Dear colleague,

A metal cart that picks up a charge $q$ at every floor joint, at equal intervals $T$, while leaking to ground through a resistance $R$, settles into a periodic voltage. With $C$ for the capacitance of the cart to ground, the peak of that voltage is

$$V_p=\frac{q/C}{1-e^{-T/(RC)}} . \tag{1}$$

I derive this from six premises, obtain its limit for $RC\gg T$ with bounds on the difference, and then relax two of the premises: that a crossing is instantaneous, and that there is one charging event per joint.

## Premises and conventions

1. The frame of the cart is a single conductor at potential $V$. Ground is the zero of potential.
2. The charge on the cart is $Q=CV$ with constant $C$. The opposite charge left behind on the floor is taken to make no contribution to $V$.
3. The leakage current from cart to ground is $V/R$ with constant $R$. If you attach a voltmeter, its input capacitance is part of $C$ and its input resistance is part of $R$, in parallel with the wheels and floor.
4. Each joint delivers the same charge $q>0$, whatever the voltage of the cart. For negative charge, reverse the sign of every voltage below; "peak" then means the largest magnitude.
5. The charge arrives in a time so short that the crossing is treated as instantaneous.
6. The cart moves at constant speed $v$ over joints a distance $d$ apart, with one charging event per joint. The interval between events is therefore $T=d/v$.

Two abbreviations shorten the algebra:

$$x=\frac{T}{RC},\qquad r=e^{-x}.$$

Since $x>0$, we have $0<r<1$.

## Between two joints

No charge arrives between joints, so the charge on the cart changes through leakage alone:

$$C\frac{dV}{dt}=-\frac{V}{R}.$$

Divide by $C$ and multiply by $e^{t/(RC)}$. The two terms combine into one derivative,

$$\frac{d}{dt}\left[V(t)\,e^{t/(RC)}\right]=0 .$$

The bracket is constant. With $t=0$ just after a joint, its value is $V(0^+)$, and

$$V(t)=V(0^+)\,e^{-t/(RC)},\qquad 0<t<T. \tag{2}$$

Just before the next joint the voltage has fallen to $r\,V(0^+)$.

## At a joint

Let the crossing take a short time $\tau$, during which a current of one sign brings in the charge $q$. Charge conservation over the crossing gives

$$C\,(V_{\rm after}-V_{\rm before})=q-\int_0^{\tau}\frac{V}{R}\,dt .$$

Leakage reduces $|V|$, and the incoming charge can raise it by at most $q/C$. Hence $|V|\le |V_{\rm before}|+q/C$ throughout the crossing, and the integral is at most $\tau\,(|V_{\rm before}|+q/C)/R$ in magnitude. This vanishes as $\tau\to0$, which leaves the jump

$$V_{\rm after}=V_{\rm before}+\frac{q}{C}. \tag{3}$$

## From one peak to the next

Let $P_n$ be the voltage just after the $n$th joint. By (2) it decays to $rP_n$ before the next joint, and by (3) it then jumps by $q/C$:

$$P_{n+1}=rP_n+\frac{q}{C}. \tag{4}$$

A periodic state repeats after each joint, so it requires $P_{n+1}=P_n=V_p$. Equation (4) becomes

$$V_p=rV_p+\frac{q}{C}\quad\Longrightarrow\quad (1-r)V_p=\frac{q}{C}.$$

Because $r\neq1$, this has one solution, and that solution is (1).

It remains to show that the cart reaches this state. Subtract $V_p=rV_p+q/C$ from (4):

$$P_{n+1}-V_p=r\,(P_n-V_p).$$

Each joint multiplies the deviation by $r$. Starting from the first peak,

$$P_n=V_p+r^{\,n-1}(P_1-V_p).$$

Since $0<r<1$, the deviation tends to zero for every initial voltage. If the cart starts uncharged, then $P_1=q/C=(1-r)V_p$, and the expression simplifies to

$$P_n=V_p\,(1-r^n). \tag{5}$$

The peak is within a fraction $\varepsilon$ of its final value once $r^n\le\varepsilon$, that is, once

$$n\ge\frac{\ln(1/\varepsilon)}{x}. \tag{6}$$

You can reach the same result by adding up the past. A charge delivered $k$ joints ago has decayed by the factor $r^k$, so the peak after infinitely many joints is

$$V_p=\frac{q}{C}\sum_{k=0}^{\infty}r^k=\frac{q/C}{1-r}.$$

The denominator in (1) therefore counts the surviving contributions of all earlier joints.

## Peak, trough and average

In the periodic state, (2) reads $V(t)=V_pe^{-t/(RC)}$ over each interval. This falls throughout the interval, so its greatest value is the one just after the joint, and $V_p$ is indeed the peak. The lowest value is approached just before the next joint:

$$V_t=rV_p=V_p-\frac{q}{C}. \tag{7}$$

The peak-to-trough swing is thus $q/C$, independent of $R$ and $T$.

The time average over one interval is

$$\overline V=\frac1T\int_0^T V_pe^{-t/(RC)}\,dt=\frac{RC}{T}\,V_p\,(1-r).$$

Insert $(1-r)V_p=q/C$ to obtain

$$\overline V=\frac{qR}{T}. \tag{8}$$

This is a statement of charge balance: the mean leakage current $\overline V/R$ equals the mean charging current $q/T$. It holds for any ratio of $RC$ to $T$, and $C$ has dropped out of it.

## The limit of slow leakage

Write the peak as a multiple of the average:

$$V_p=\frac{qR}{T}\,g(x),\qquad g(x)=\frac{x}{1-e^{-x}}. \tag{9}$$

For $RC\gg T$ we have $x\to0$. Then $1-e^{-x}=x-x^2/2+\dots$, so $g(x)\to1$ and

$$\frac{V_p}{qR/T}\longrightarrow1 .$$

The limit concerns the ratio, and the difference needs separate care. To find it, use the identity

$$\frac1{1-e^{-x}}=\frac12+\frac12\coth\frac x2 ,$$

which follows on writing $\coth(x/2)=(1+e^{-x})/(1-e^{-x})$. Put $y=x/2$. Two inequalities for $y>0$ bound the hyperbolic cotangent.

**Lower bound.** The derivative of $\tanh y$ is $1/\cosh^2y<1$, and $\tanh0=0$. Hence $\tanh y<y$, which gives $\coth y>1/y$.

**Upper bound.** The claim $\coth y<1/y+y/3$ is equivalent, after multiplication by $y\sinh y>0$, to

$$y\cosh y<\left(1+\frac{y^2}{3}\right)\sinh y .$$

Compare the coefficients of $y^{2n+1}$ in the power series of the two sides, each multiplied by $(2n+1)!$. The left side gives $2n+1$. The right side gives $1+2n(2n+1)/3$. Right minus left is

$$\frac{2n(2n+1)}{3}-2n=\frac{4n(n-1)}{3},$$

which is zero for $n=0$ and $n=1$ and positive for $n\ge2$. The inequality follows.

With $\coth(x/2)$ between $2/x$ and $2/x+x/6$, and with $q/(Cx)=qR/T$, the peak satisfies

$$\frac{qR}{T}+\frac{q}{2C}\;<\;V_p\;<\;\frac{qR}{T}+\frac{q}{2C}+\frac{q}{12C}\,\frac{T}{RC}. \tag{10}$$

The two ways of making $RC$ long now separate:

- If $C$ grows at fixed $q$, $R$ and $T$, the terms containing $1/C$ vanish and $V_p$ itself converges to $qR/T$.
- If $R$ grows at fixed $q$, $C$ and $T$, both $V_p$ and $qR/T$ grow without bound. Their ratio tends to 1, while their difference tends to half a jump, $q/(2C)$.

In the opposite limit, $RC\ll T$, we have $r\to0$ and $V_p\to q/C$. The cart then forgets each joint before it meets the next.

The plot below shows the peak against $RC/T$, together with the average $qR/T$ and the lower bound from (10), all in units of $q/C$, so that no other parameter remains. For small $RC/T$ the peak stays at the height of a single jump. As $RC/T$ grows, it bends upwards and approaches the lower bound, which runs half a jump above the average.

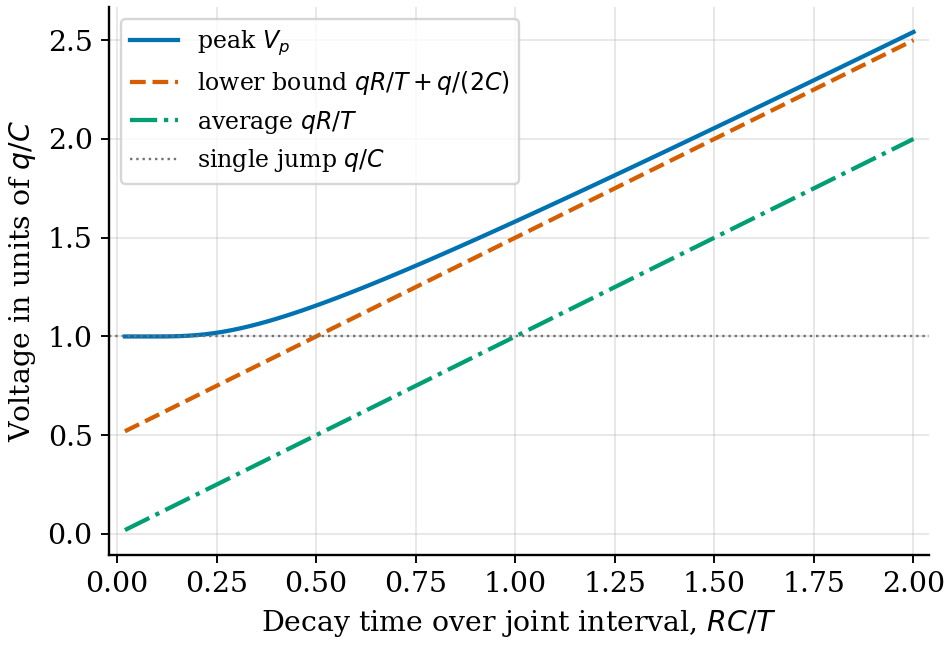

## What you can change, and what you can read off

Premise 6 turns (1) into a formula for the speed:

$$V_p=\frac{q/C}{1-\exp[-d/(vRC)]} .$$

The denominator grows with $x=d/(vRC)$. A higher speed or a larger leakage resistance lowers $x$ and so raises the peak, with $q$, $C$ and $d$ held fixed.

For the capacitance, use (9), where $C$ appears in $x$ alone. The derivative is

$$g'(x)=\frac{e^{-x}\,(e^x-1-x)}{(1-e^{-x})^2}>0,$$

because $e^x>1+x$ for $x>0$. A larger $C$ lowers $x$, so it lowers the peak towards $qR/T$. Added capacitance cannot bring the peak below that value; this requires a smaller $q$, a smaller $R$ or a longer $T$.

A recorded trace in the periodic state also yields the parameters. From (7), the difference and the ratio of peak and trough give

$$\frac qC=V_p-V_t,\qquad RC=\frac{T}{\ln(V_p/V_t)} . \tag{11}$$

If you measure $C$ separately, $q$ and $R$ follow individually.

For a discharge event, the stored energy at the peak matters as well. Bringing the cart from zero to $V_p$ takes the work $\int_0^{V_p}CV\,dV$, so

$$W_p=\frac12CV_p^2=\frac{q^2}{2C}\,\frac{1}{(1-r)^2}. \tag{12}$$

The first factor is the energy after a single joint crossed by an uncharged cart. Accumulation multiplies the voltage by $1/(1-r)$ and the energy by the square of that factor.

## A crossing of finite duration

Now replace premise 5. Let the charge arrive as a constant current $I=q/\tau$ lasting a time $\tau<T$. During the crossing,

$$C\frac{dV}{dt}=I-\frac VR .$$

The difference $V-IR$ obeys the decay equation solved above. With $V_0$ for the voltage at the start of the crossing and $a=e^{-\tau/(RC)}$, the voltage at its end is

$$V_e=IR\,(1-a)+aV_0 .$$

The cart then decays for the remaining time $T-\tau$. Periodicity requires $V_0=V_e\,e^{-(T-\tau)/(RC)}=V_e\,r/a$. Substitution gives $V_e(1-r)=IR(1-a)$, or

$$V_e=\frac{qR}{\tau}\,\frac{1-e^{-\tau/(RC)}}{1-e^{-T/(RC)}} . \tag{13}$$

This is the peak. Since $\tau<T$ implies $r<a$, we have $V_0<V_e<IR$, so the voltage rises throughout the crossing and falls after it.

To compare with (1), set $u=\tau/(RC)$ and divide:

$$\frac{V_e}{V_p}=\frac{1-e^{-u}}{u}.$$

For $u>0$, $1-u<e^{-u}<1-u+u^2/2$. The ratio therefore lies between $1-u/2$ and 1. The instantaneous formula gives an upper bound on the peak, and the fractional reduction caused by a finite crossing time is less than $\tau/(2RC)$. As $\tau\to T$, (13) tends to $qR/T$: the charging current becomes continuous and the ripple disappears.

## Two axles

Next, replace the single event per joint in premise 6. Let the front axle deliver $q_f$ and the rear axle $q_r$ at each joint, both positive. With wheelbase $b$, the rear axle reaches a joint a time $b/v$ after the front axle. Let $s$ be the remainder of $b/v$ on division by $T$, so that $0\le s<T$. In the periodic state, rear crossings then follow front crossings by $s$.

The charge equation is linear, so the voltages caused by the two trains of events add. For $0<s<T$, the most recent rear event before a front crossing lies $T-s$ in the past. Just after a front crossing the voltage is

$$V_f=\frac{q_f+q_r\,e^{-(T-s)/(RC)}}{C(1-r)} ,$$

and just after a rear crossing it is

$$V_r=\frac{q_r+q_f\,e^{-s/(RC)}}{C(1-r)} . \tag{14}$$

The peak is the larger of the two. Both exponentials are below 1, so both voltages are below $(q_f+q_r)/[C(1-r)]$. That value is reached for $s=0$, when the wheelbase is a whole multiple of the joint spacing and both axles cross together. Equation (1) with $q=q_f+q_r$ is then the peak, and it is the highest peak that any wheelbase can produce with these charges.

A check is available for $q_f=q_r=q/2$ and $s=T/2$. The events are then equally spaced, and (1) must apply with $q/2$ and $T/2$ in place of $q$ and $T$. Indeed,

$$\frac{q}{2C}\,\frac{1+e^{-x/2}}{1-e^{-x}}=\frac{q/(2C)}{1-e^{-x/2}},$$

because $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$.

## Numerical illustration: a cart on jointed flooring

Take a model metal cart pushed at 1.2 m/s over joints 0.6 m apart. Its wheelbase is 0.6 m, equal to the joint spacing, so both axles cross together and (1) applies with their total charge. I assume a capacitance of 200 pF, a leakage resistance of 5 × 10⁹ Ω and a total charge of 20 nC per joint, delivered instantaneously. The results belong to this model cart.

The interval and the decay time are

$$T=\frac dv=0.500\ \text{s},\qquad RC=1\ \text{s}.$$

Hence $x=0.500$ and $r=e^{-x}=0.6065$. Each joint raises the voltage by $q/C=100$ V. The steady peak is

$$V_p=\frac{100\ \text{V}}{1-0.6065}=254.1\ \text{V}.$$

The remaining quantities follow from the results above:

| Quantity | Equation | Value |
|---|---|---|
| Trough voltage $V_t$ | (7) | 154.1 V |
| Average voltage $qR/T$ | (8) | 200.0 V |
| Lower bound on $V_p$ | (10) | 250.0 V |
| Upper bound on $V_p$ | (10) | 254.2 V |
| Stored energy at the peak | (12) | 6460 nJ |

The peak lies between its two bounds. Using $qR/T$ in its place would understate it by 21.3 percent, since $RC$ is here 2.0 times $T$. From an uncharged start, (6) shows that the peak comes within a fraction 0.01 of its steady value at joint number 10.